# Roughness limit of electron-beam edge overlay: limits and scaling

## Premises

- An edge runs along $y$. Its displacement $h(y)$ is a zero-mean stationary random function with covariance $\langle h(y)h(y')\rangle=\sigma^2e^{-|y-y'|/\xi}$. Here $\sigma$ is the standard deviation of one edge and $\xi$ the correlation length.
- The measurement averages $h$ uniformly over a window of length $L$. The average $\bar h$ has variance $V$.
- Overlay is the difference between the mean edge positions of two layers, less the design offset. Each layer supplies $N$ independent edges. The layers are independent and share $\sigma$ and $\xi$.
- $s$ is the standard deviation of overlay over realisations of the roughness, at fixed true layer shift. Imaging the same edges again reproduces each $\bar h$, so repetition does not reduce $s$.

## Dimensional analysis and the scaling function

Averaging is linear in $h$, so $V\propto\sigma^2$. The remaining lengths form one ratio, $u=L/\xi$, giving $V=\sigma^2f(u)$.

Integrate the covariance over both points of the window, with separation $|y-y'|=Lt$:

$$f(u)=2\int_0^1(1-t)e^{-ut}\,dt=\frac{2(u-1+e^{-u})}{u^2}.$$

Each layer mean has variance $V/N$, and the two variances add in the difference:

$$V=\frac{2\sigma^2\xi}{L}\left[1-\frac{\xi}{L}\left(1-e^{-L/\xi}\right)\right],\qquad s^2=\frac{2V}{N}.$$

Thus $s\propto\sigma N^{-1/2}$ at every $u$: neither $\sigma$ nor $N$ produces a crossover in $s$. The integrand of $f$ decreases with $u$, so $s$ falls with $L$ and rises with $\xi$.

## Two regimes

**Short window or long correlation, $u\ll1$.** Expanding the exponential gives $f=1-u/3+u^2/12+O(u^3)$, hence

$$s=\sigma\sqrt{\frac2N}\left[1-\frac{L}{6\xi}+O(u^2)\right].$$

At leading order each edge is a rigidly displaced straight segment and counts as one sample.

**Long window or short correlation, $u\gg1$.** Here $f=2/u-2/u^2+O(e^{-u}/u^2)$, hence

$$s=2\sigma\sqrt{\frac{\xi}{NL}}\left[1-\frac{\xi}{2L}+O(u^{-2})\right].$$

At leading order roughness enters through the product $\sigma^2\xi$. Each edge counts as $1/f=u/2+1/2+O(1/u)$ independent samples.

**Crossover.** The asymptotes $f=1$ and $f=2/u$ meet at $L=2\xi$, where $f$ = 0.568.

**Fixed total edge length.** Write $s^2=2\sigma^2\xi\,uf/(NL)$. Since $e^u>1+u$,

$$\frac{d(uf)}{du}=\frac{2\left[1-(1+u)e^{-u}\right]}{u^2}>0.$$

So $uf$ rises from 0 to 2. At fixed $NL$, many short edges give a smaller $s$ than a few long ones.

## Roughness seen inside the window

The expected mean square of $h-\bar h$ in the window is $\sigma_w^2=\sigma^2-V=\sigma^2(1-f)$. Therefore

$$s^2=\frac{2\sigma_w^2}{N}\,\frac{f}{1-f},\qquad \frac{f}{1-f}=\frac3u-\frac14+O(u).$$

For $u\ll1$ an edge appears smooth while its position scatters by nearly $\sigma$. Visible roughness and position variance are equal at $f=1/2$, that is at $u$ = 2.56.

## Spacer-defined lines

Model both edges of a spacer line as copies of one mandrel edge, of variance $\rho\sigma^2$, each with an added independent part of variance $(1-\rho)\sigma^2$. Take $0\le\rho\le1$, the same $\xi$ for all parts, and $M$ independent lines per layer.

A line centre then has variance $(1+\rho)V/2$, so

$$s^2=\frac{(1+\rho)\sigma^2f}{M}.$$

The earlier formulas hold with the effective count $N=2M/(1+\rho)$. Treating all $2M$ edges as independent understates $s$ by the factor $\sqrt{1+\rho}$. To first order this is $1+\rho/2$ near $\rho=0$ and $\sqrt2\,[1-(1-\rho)/4]$ near $\rho=1$.

## Crossover with image noise

Add white edge-detection noise of covariance $S\,\delta(y-y')$, independent between edges and of the roughness. Each edge average gains variance $S/L$, so overlay gains $s_n^2=S/(ML)$. The total variance $s^2+s_n^2$ is bounded below by $s^2$, and

$$\frac{s^2}{s_n^2}=\frac{uf}{\eta},\qquad \eta=\frac{S}{(1+\rho)\sigma^2\xi}.$$

For $\eta\ge2$, noise exceeds roughness at every $L$. For $\eta<2$, roughness dominates beyond the single root $u_n$ of $uf=\eta$. The two expansions of $f$ give $u_n=\eta+\eta^2/3+O(\eta^3)$ for small $\eta$, and $u_n\simeq2/(2-\eta)$ as $\eta\to2$.

## Numbers for a model spacer pattern

Assume $\sigma$ = 0.8 nm, $\xi$ = 200 nm, $\rho$ = 0.8 and $S$ = 10 nm³. Measure $M$ = 10 lines per layer, so that $N$ = 11.1.

The short-window plateau is $s$ = 0.339 nm, and the averaging crossover lies at 400 nm. With $\eta$ = 0.0434, roughness exceeds noise beyond $L$ = 8.81 nm.

| $L$ (nm) | $u$ | $f$ | $s$ (nm) | $s_n$ (nm) |
|---|---|---|---|---|
| 25 | 0.125 | 0.960 | 0.332 | 0.200 |
| 100 | 0.500 | 0.852 | 0.313 | 0.100 |
| 400 | 2 | 0.568 | 0.256 | 0.0500 |
| 1600 | 8 | 0.219 | 0.159 | 0.0250 |
| 6400 | 32 | 0.0605 | 0.0835 | 0.0125 |

Each step quadruples $L$. The first lowers $s$ by a factor 1.06 and the last by 1.90, against 2 for an $L^{-1/2}$ law.

Compared with the image noise $s_n$, which falls as $L^{-1/2}$ throughout, the roughness term $s$ is nearly flat for short windows, so the two curves cross at $L$ = 8.81 nm. The plot shows both against $L$ for $\sigma$ = 0.8 nm, $\xi$ = 200 nm, $\rho$ = 0.8, $S$ = 10 nm³ and $M$ = 10. Around $L$ = 400 nm, where the plateau meets the long-window asymptote $2\sigma\sqrt{\xi/(NL)}$, $s$ bends over, and at large $L$ it runs parallel to $s_n$ and above it.

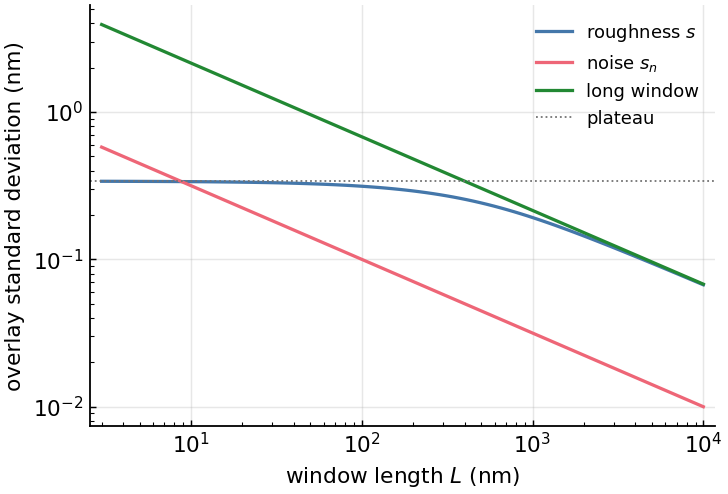

A roughness budget $s_*$ = 0.1 nm requires $f\le f_*=Ms_*^2/[(1+\rho)\sigma^2]$ = 0.0868. Inverting the long-window expansion gives $L\simeq\xi(2/f_*-1)$ = 4.41 µm; the root of $f=f_*$ gives 4.40 µm. The total line length per layer is then 44.0 µm.

At $L$ = 100 nm the same budget needs 99 lines, with a smaller total length of 9.90 µm.